The jeff = 1/2 doublet of a t2g⁵ ion

Student: A t2g⁵ ion has one hole in three real orbitals, xy, yz and zx. A real orbital has ⟨L⟩ = 0. Where would an orbital moment come from?

Lecturer: From complex combinations of the three. Let me fix the premises first.

(a) The ion sits in a cubic octahedral cage. All five d electrons are in t2g, and mixing with eg is dropped.
(b) The orbitals are pure d orbitals.
(c) Each electron has the spin-orbit energy λ L·S with λ > 0.
(d) The spin g-factor is set to 2.

L and S are in units of ħ, so L_z = −i(x ∂/∂y − y ∂/∂x). Acting on the angular functions it gives

L_z yz = −i zx
L_z zx = +i yz
L_z xy = −i(x² − y²)

The three t2g functions share one normalisation factor, so the first two lines hold for the normalised orbitals too. The function x² − y² belongs to eg and is orthogonal to t2g, so projection removes it: L_z xy → 0.

Student: That looks like a p shell.

Lecturer: Compare it with one. For p functions the same operator, which I call l_z there, gives

l_z x = +i y
l_z y = −i x
l_z z = 0

Match yz with x, zx with y, and xy with z. Every matrix element agrees except for its sign. The cyclic change x → y → z → x carries the result to the other two components. Within t2g, therefore,

L = −l, with l = 1.

Student: You could absorb that minus sign by flipping the sign of an orbital.

Lecturer: Test that with commutators. The operators l obey [l_x, l_y] = i l_z. The projected ones then obey

[L_x, L_y] = [l_x, l_y] = i l_z = −i L_z.

A change of basis is unitary and preserves commutators. No choice of orbitals can turn L into an operator with the usual plus sign, so the minus stays.

Student: But the true L has the usual commutator.

Lecturer: In the full d shell, yes. The product L_x L_y there includes paths through eg, and projecting each factor separately removes them.

Now the spin-orbit energy. Define j = l + S. Squaring it gives

l·S = [j(j+1) − l(l+1) − S(S+1)]/2 = [j(j+1) − 2 − 3/4]/2.

This is 1/2 for j = 3/2 and −1 for j = 1/2. Since λ L·S = −λ l·S, the one-electron levels are

j = 3/2 (four states): E = −λ/2
j = 1/2 (two states): E = +λ

The separation is λ + λ/2 = 3λ/2. This j is what is called jeff.

Student: You filled in one-electron levels. Five electrons repel each other. Why should the scheme survive?

Lecturer: Because t2g⁵ has six states, one for each spin-orbital that can be left empty. They form one orbital triplet times one spin doublet. The Coulomb energy is invariant under cubic rotations of the orbitals and, separately, under spin rotations. Both factors are irreducible, so by Schur's lemma the repulsion is the same constant on all six states. It shifts them together.

Spin-orbit coupling then decides the order. Apart from that constant,

hole in j = 1/2: E = 4(−λ/2) + λ = −λ
hole in j = 3/2: E = 3(−λ/2) + 2λ = +λ/2

The ground state is the doublet with a full quartet and one electron in j = 1/2. The excited quartet lies 3λ/2 above it.

Student: Show me the doublet itself. I want to see the weights.

Lecturer: Take j_z = +1/2. Two ingredients have this value: xy↑, with l_z = 0, and (yz + i zx)↓, with l_z = +1. Write

|+⟩ = a xy↑ + b (yz + i zx)↓.

The raising operator j₊ = l₊ + S₊ must annihilate the top state of a doublet. From the p-shell rules, l_x xy = −i zx and l_y xy = i yz, so

l₊ xy = l_x xy + i l_y xy = −(yz + i zx).

S₊ turns ↓ into ↑, and l₊ annihilates the l_z = +1 orbital. Hence

j₊|+⟩ = (b − a)(yz + i zx)↑ = 0, so a = b.

Normalising, and lowering once with j₋, gives

|+⟩ = (xy↑ + yz↓ + i zx↓)/√3
|−⟩ = (yz↑ − i zx↑ − xy↓)/√3

Each orbital has weight 1/3 in both states, so the hole is shared equally among xy, yz and zx.

Student: Equal weights suggest a cubic, featureless object. Surely the orbital moment averages out.

Lecturer: Weights discard the phases, and the factor i carries the moment. In |+⟩ the part with l_z = +1 has weight 2/3, so

⟨l_z⟩ = 2/3, and ⟨L_z⟩ = −2/3.

The spin is up with weight 1/3 and down with weight 2/3:

⟨S_z⟩ = (1/3)(1/2) − (2/3)(1/2) = −1/6, and 2⟨S_z⟩ = −1/3.

As a check, ⟨l_z⟩ + ⟨S_z⟩ = 2/3 − 1/6 = 1/2, as j_z requires.

The magnetic moment operator is μ = −μB(L + 2S). Its z component in |+⟩ is

⟨μ_z⟩ = −μB(−2/3 − 1/3) = +1 μB.

The orbital and spin parts add, because the minus sign in L = −l aligns them.

Student: That is one electron in |+⟩. The ion has four more.

Lecturer: They fill the quartet, and a filled set contributes the trace of L + 2S over that set. Under rotations generated by j, both l and S are vectors. By the Wigner–Eckart theorem each is proportional to j inside the quartet, and the components of j are traceless there. The contribution is zero. The ion's matrix elements within its ground doublet are therefore those of the single electron in |+⟩ or |−⟩.

Student: You have computed z alone. What about a field along x?

Lecturer: The same theorem applies inside the doublet. The diagonal elements fix the two proportionality factors:

l = (2/3)/(1/2) j = (4/3) j
S = (−1/6)/(1/2) j = −(1/3) j

Therefore, in the doublet,

L + 2S = −l + 2S = −(4/3) j − (2/3) j = −2 j.

All three components are covered. With the Zeeman energy μB B·(L + 2S) = g μB B·j, this gives g = −2 and |g| = 2. To first order in B the levels are ±μB B, with spacing 2μB B for every field direction.

Student: A bare spin 1/2 also has |g| = 2 and a moment of 1 μB. So has spin-orbit coupling changed anything?

Lecturer: It has changed the composition. The bare spin has no orbital part. Here two thirds of the moment is orbital and one third is spin. The signs differ as well: a bare spin has L + 2S = +2S, while the doublet has −2 j.

Student: Put numbers in, for α-RuCl₃.

Lecturer: Take a model of its Ru³⁺ site that obeys premises (a) to (d), with five 4d electrons. The ideal cubic cage is assumed, and so is λ = 0.15 eV. The results belong to this model. The gap from doublet to quartet is

3λ/2 = 0.225 eV.

In a field of 10 T, the first-order splitting of the doublet is

2μB B = 1.15768 meV.

Student: First order. The field also mixes the doublet with the quartet.

Lecturer: Then diagonalise λ L·S + μB B(L_z + 2S_z) in all six spin-orbitals. Since both terms are traceless, leaving one level empty gives the ion an energy equal to minus that level, plus the Coulomb constant. The ion's ground-state splitting is thus the spacing of the two highest levels. It comes out as 1.15766 meV. The relative difference from first order is 1.3 × 10⁻⁵, and the first-order splitting is 0.0051 of the gap.

The full ground-state splitting is compared here with the first-order value 2μB B as λ varies, in a fixed field of 10 T. At the model's λ the two curves coincide on this scale. The full splitting falls clearly below first order once λ is as small as the Zeeman splitting itself.

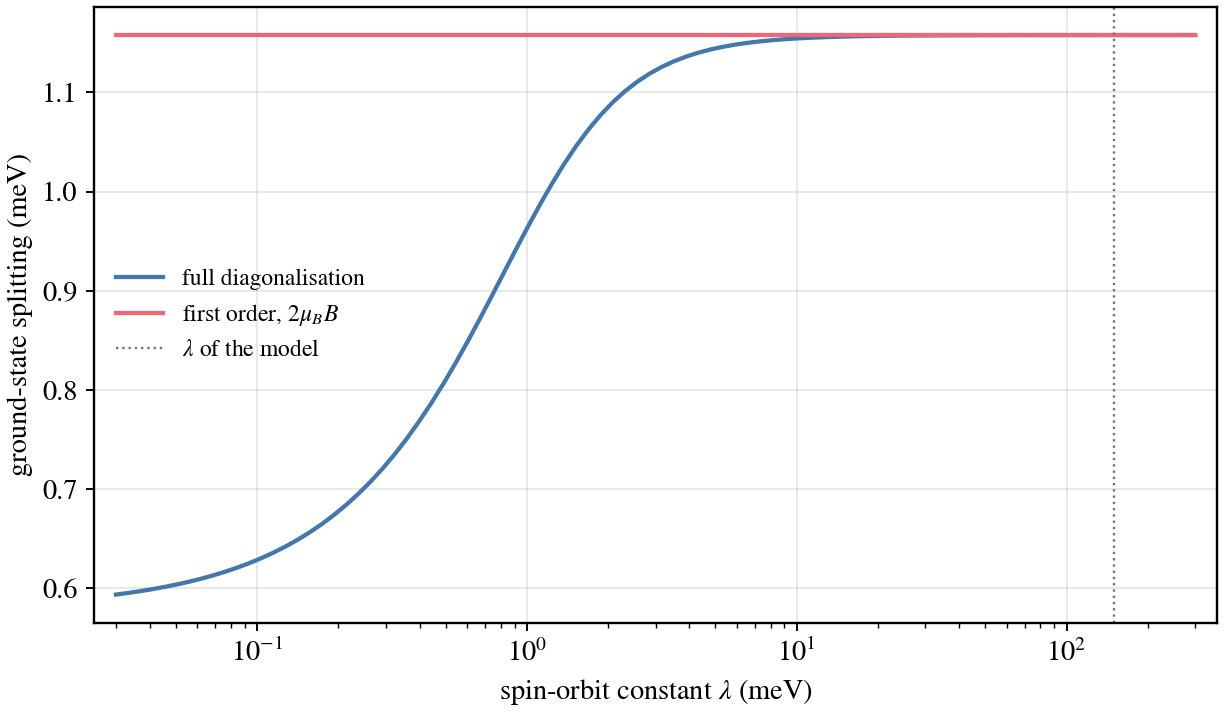

In this model the ground state is therefore a doublet with equal xy, yz and zx weights in its hole, |⟨L_z⟩| = 2/3, 2|⟨S_z⟩| = 1/3, a moment of 1 μB and |g| = 2.